# One memory cell under voltage

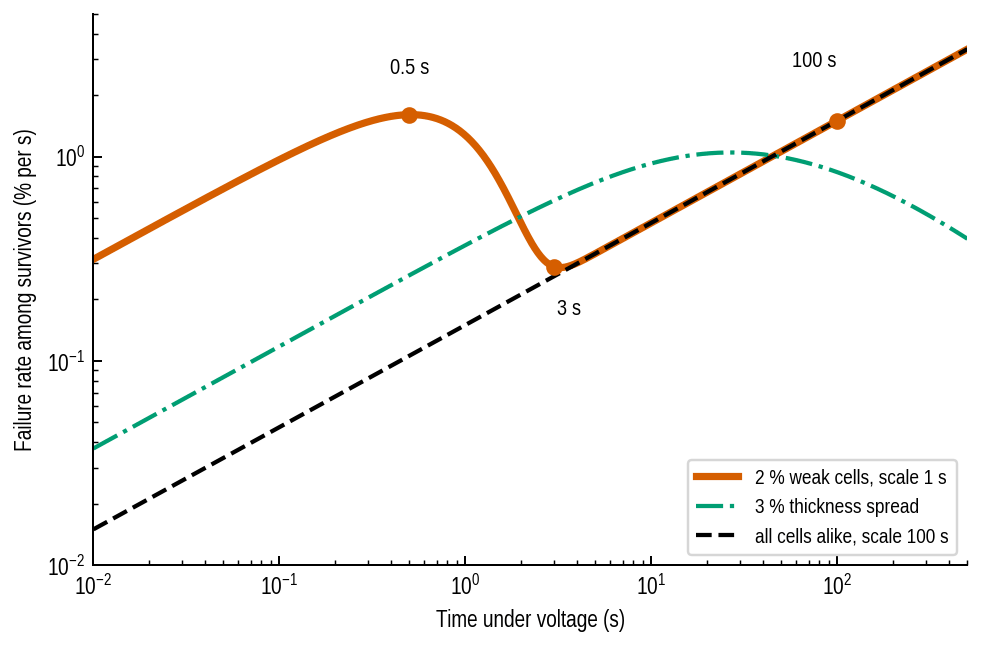

The curves are calculated for model batches of memory cells held at constant voltage. In the orange batch, 2 % of the cells are weak: they follow the same ageing law as the normal cells (dashed), but with a lifetime scale $s$ of 1 s instead of 100 s. For both kinds, a cell's own failure rate varies as $t^{m}/s^{m+1}$, with the same exponent $m$.

Pick one cell from the orange batch. It is working at 0.5 s and still working at 3 s. You don't know which kind it is. **What happened to its own failure rate between these two times?**

- **A.** It fell, by the ratio of the heights of the first two orange markers.
- **B.** It stayed constant; only the mix of survivors changed.
- **C.** It rose by a factor of about 2.4, whichever kind the cell is.
- **D.** It rose sixfold, in proportion to time.

**Answer: C.** Read the dashed line at the two times and take the ratio. Its slope gives $m=1/2$, so the factor is $\sqrt{6}\approx2.4$. A weak cell has the same $m$ and hence the same factor, though its rate is $100^{3/2}=1000$ times higher throughout.

**Why not A?** The orange curve averages over whichever cells remain. At 0.5 s it lies about 1.5 % per s above the dashed line, while a weak cell's own rate is about 106 % per s. Weak cells are therefore about 1.4 % of the survivors. By 3 s only $e^{-3^{1.5}}\approx0.6\,\%$ of the original weak cells still work. Our cell has not become safer; it has become almost certain to be a normal one.

**Why not B?** With constant individual rates, the orange curve would level off once the weak cells had gone. Look to the right of the 3 s marker.

**Why not D?** Proportionality to time would lift the dashed line one decade per decade of time. Count how many it needs.